# Barton–Bockris tip: optimum radius and dendrite velocity

**The result.** A metal tip of radius $r$ grows at cathodic overpotential $\eta>0$ with the velocity

$$v(r)=\frac{V_mDc}{rRT}\left(zF\eta-\frac{2\gamma V_m}{r}\right).$$

It does not grow for $r\le r_c$, and it grows fastest at $r^*$:

$$r_c=\frac{2\gamma V_m}{zF\eta},\qquad r^*=\frac{4\gamma V_m}{zF\eta},\qquad v_{\max}=\frac{Dc\,(zF\eta)^2}{8\gamma RT}.$$

**Symbols and signs.** $V_m$ is the molar volume of the metal, $\gamma$ the energy per area of its interface with the electrolyte, $z$ the charge number of the cation, $D$ its diffusion coefficient and $c$ its concentration far from the tip. With $E$ the potential of the metal minus that of the solution, $\eta=E_{eq}-E$. Here $E_{eq}$ belongs to a flat electrode in equilibrium with concentration $c$.

**Premises.**

1. The tip is a spherical cap, and the concentration around it depends on the distance $\rho$ from its centre alone.
2. An inert salt in excess carries the field-driven current, so the metal cation moves by diffusion. The solution potential is uniform.
3. Charge transfer is fast enough to keep the tip surface at local equilibrium.
4. The cation's activity coefficient is uniform. $\gamma$ is isotropic and independent of $r$ and $\eta$, and elastic energy in the metal is left out.
5. $V_mc\ll1$, and diffusion is treated as steady.
6. $zF\eta\ll RT$. This enters only at the linearisation.

## Note 1. Where $2\gamma V_m/r$ comes from

Take the part of the cap that subtends a solid angle $\Omega$ at the centre. Its area is $\Omega r^2$, and the volume beneath it is $\Omega r^3/3$. A uniform deposit of thickness $dr$ changes these by

$$dA=2\Omega r\,dr,\qquad dV=\Omega r^2\,dr,$$

so $dA/dV=2/r$, whatever $\Omega$ is. One mole adds the volume $V_m$, so its deposition costs the extra free energy $2\gamma V_m/r$. A full sphere is not needed.

## Note 2. How curvature enters the Nernst equation

For $\mathrm{M}^{z+}+z\,\mathrm{e}^-\rightarrow\mathrm{M}$, let $c_s$ be the cation concentration at the tip surface. Equilibrium there requires

$$\mu_+^\circ+RT\ln\frac{c_s}{c^\circ}+z\mu_e-zFE=\mu_M+\frac{2\gamma V_m}{r}.$$

Here $\mu_e$ is the chemical potential of the electrons, $c^\circ$ the standard concentration, and $\mu_+^\circ$ includes the constant activity coefficient. The term $-zFE$ collects the electrical energies of the ion and the $z$ electrons. For the flat reference electrode,

$$\mu_+^\circ+RT\ln\frac{c}{c^\circ}+z\mu_e-zFE_{eq}=\mu_M.$$

Subtracting the second line from the first gives

$$RT\ln\frac{c_s}{c}+zF\eta=\frac{2\gamma V_m}{r},$$

and therefore

$$c_s=c\,e^{-u},\qquad u=\frac{1}{RT}\left(zF\eta-\frac{2\gamma V_m}{r}\right).$$

The overpotential lowers $c_s$ and so draws ions in. Curvature raises $c_s$ and opposes this.

## Note 3. Why the diffusion length is $r$

In the steady state the same amount of cation crosses every concentric surface in a given solid angle. If $J$ is the inward flux at the tip, the flux at distance $\rho$ is $Jr^2/\rho^2=D\,dc/d\rho$. Integrating from the tip outwards,

$$c-c_s=\int_r^\infty\frac{Jr^2}{D\rho^2}\,d\rho=\frac{Jr}{D},\qquad J=\frac{D(c-c_s)}{r}.$$

Each mole deposited adds the volume $V_m$, so the surface advances at

$$v=V_mJ=\frac{V_mDc}{r}\left(1-e^{-u}\right).$$

*When is the steady profile consistent?* Diffusion over the distance $r$ takes a time of order $r^2/D$, while growth by $r$ takes $r/v$. The ratio of these times is $vr/D=V_m(c-c_s)$, which for a growing tip is below $V_mc$. This is why premise 5 asks for $V_mc\ll1$.

*What does $v$ describe?* Uniform flux gives the same normal speed everywhere on the cap. A needle translating unchanged at speed $v$ would instead need the normal speed $v\cos\theta$ at angle $\theta$ from its axis. The formula therefore gives the speed of the apex at the instant when its radius is $r$. The optimum compares tips of different radii at the same $\eta$.

## Note 4. What "small overpotential" has to cover

The factor $1-e^{-u}$ has the sign of $u$, and $u$ changes sign at $r_c$. The threshold thus precedes any linearisation: a tip with $r<r_c$ dissolves, and one with $r=r_c$ stands still.

For a growing tip, $r>r_c$, so

$$0<u<\varepsilon,\qquad \varepsilon=\frac{zF\eta}{RT}.$$

One condition, $\varepsilon\ll1$, therefore makes $u$ small for every growing tip. Integrating $1-t\le e^{-t}\le1$ from $0$ to $u$ gives

$$u-\frac{u^2}{2}\le1-e^{-u}\le u .$$

Replacing $1-e^{-u}$ by $u$ yields the stated $v(r)$, with a relative error in that factor of at most $u/2$ of the linear value.

## Note 5. The maximum, without a second derivative

Set $y=r_c/r$, so that growing tips have $0<y<1$. Since $2\gamma V_m/r=zF\eta\,y$, the linear law becomes

$$v=\frac{V_mDc\,\varepsilon}{r_c}\,y(1-y)=\frac{V_mDc\,\varepsilon}{r_c}\left[\frac14-\left(y-\frac12\right)^2\right].$$

The square vanishes at $y=1/2$ and lowers $v$ everywhere else. Hence $r^*=2r_c$, which is the stated optimum radius. The greatest velocity is

$$v_{\max}=\frac{V_mDc\,\varepsilon}{4r_c}
=\frac{V_mDc}{4}\cdot\frac{zF\eta}{RT}\cdot\frac{zF\eta}{2\gamma V_m}
=\frac{Dc\,(zF\eta)^2}{8\gamma RT}.$$

The molar volume cancels because a larger $V_m$ adds more metal per ion but also enlarges $r_c$ in proportion. At the optimum, half of $zF\eta$ pays for new surface and half drives diffusion.

Because $y(1-y)$ is unchanged when $y$ and $1-y$ are exchanged, each lower speed belongs to two radii. For example, $r=4r_c$ and $r=\tfrac43r_c$ both give $\tfrac34v_{\max}$.

## Note 6. How far linearisation moves the maximum

Keep the exponential and maximise $g(y)=y\left(1-e^{-\varepsilon(1-y)}\right)$. Its derivative is

$$g'(y)=1-(1+\varepsilon y)\,e^{-\varepsilon(1-y)}.$$

The subtracted term increases with $y$, from $e^{-\varepsilon}<1$ at $y=0$ to $1+\varepsilon>1$ at $y=1$. There is thus one maximum. With $w=1+\varepsilon y$, the condition $g'=0$ reads $we^w=e^{1+\varepsilon}$, so

$$y_m=\frac{W(e^{1+\varepsilon})-1}{\varepsilon},\qquad r_m=\frac{r_c}{y_m},$$

where $W$ is the principal branch of the Lambert function. At $y=1/2$ the subtracted term is $(1+\varepsilon/2)e^{-\varepsilon/2}<1$. Hence $y_m>1/2$, and the optimum radius $r_m$ is smaller than $r^*$.

The maximum velocity $v_m$ is bounded by Note 4. The linear law is an upper bound for every growing tip, and at $r^*$, where $u=\varepsilon/2$, the lower bound applies:

$$v_{\max}\left(1-\frac{\varepsilon}{4}\right)\le v_m\le v_{\max}.$$

## Note 7. Numbers for a model lithium anode

Consider a model lithium tip, $z=1$, in a model carbonate electrolyte with an inert salt in excess. The conditions are $T=$ 298 K, $\eta=$ 5 mV and a lithium-ion concentration of 100 mol/m³. The assumed parameters are $V_m=$ 13 cm³/mol, $\gamma=$ 0.5 J/m² and $D=$ 3 × 10⁻¹⁰ m²/s.

The two small parameters are $\varepsilon=$ 0.195 and $V_mc=$ 0.00130. The formulas then give:

| Quantity | Value |
|---|---|
| Threshold radius $r_c$ | 26.9 nm |
| Optimum radius $r^*$ | 53.9 nm |
| Greatest velocity $v_{\max}$ | 0.704 µm/s |
| Optimum radius with the exponential kept, $r_m$ | 52.6 nm |
| Greatest velocity with the exponential kept, $v_m$ | 0.672 µm/s |

In this model, linearisation raises the greatest velocity by 4.9 per cent. Doubling $\gamma$ at fixed $\eta$ would double $r^*$ to 108 nm and halve $v_{\max}$ to 0.352 µm/s.

Replacing $1-e^{-u}$ by $u$, the linearisation of Note 4, is tested here by plotting the tip velocity against $r$ with and without it, at $\eta=$ 5 mV, $\gamma=$ 0.5 J/m² and the other values of the model above. Both curves cross zero at $r_c$, rise steeply to a maximum and fall off slowly towards larger radii. For growing tips the linear law lies above the curve with the exponential kept, whose maximum is slightly to the left of $r^*$.

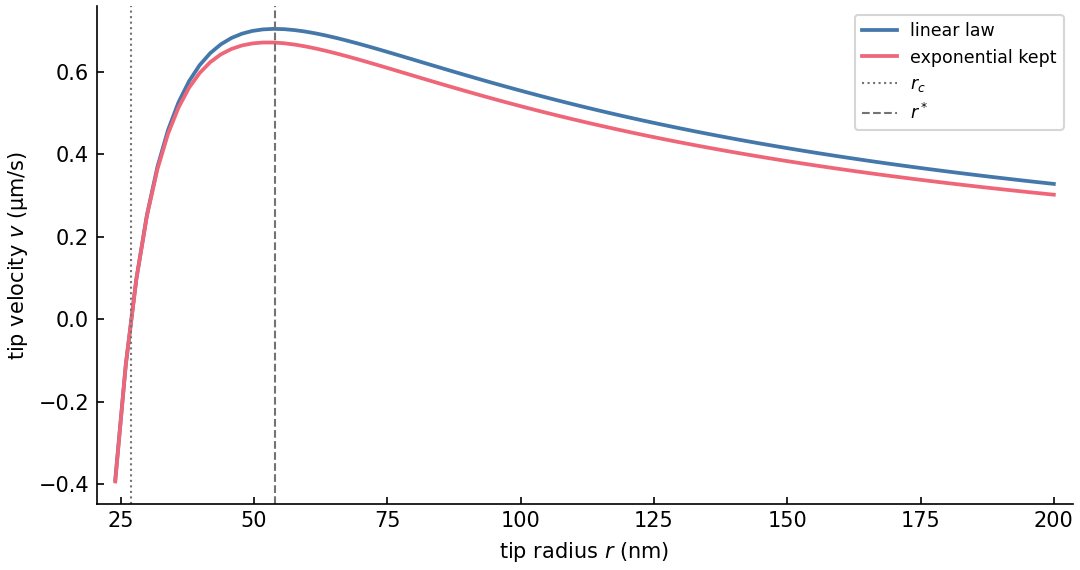

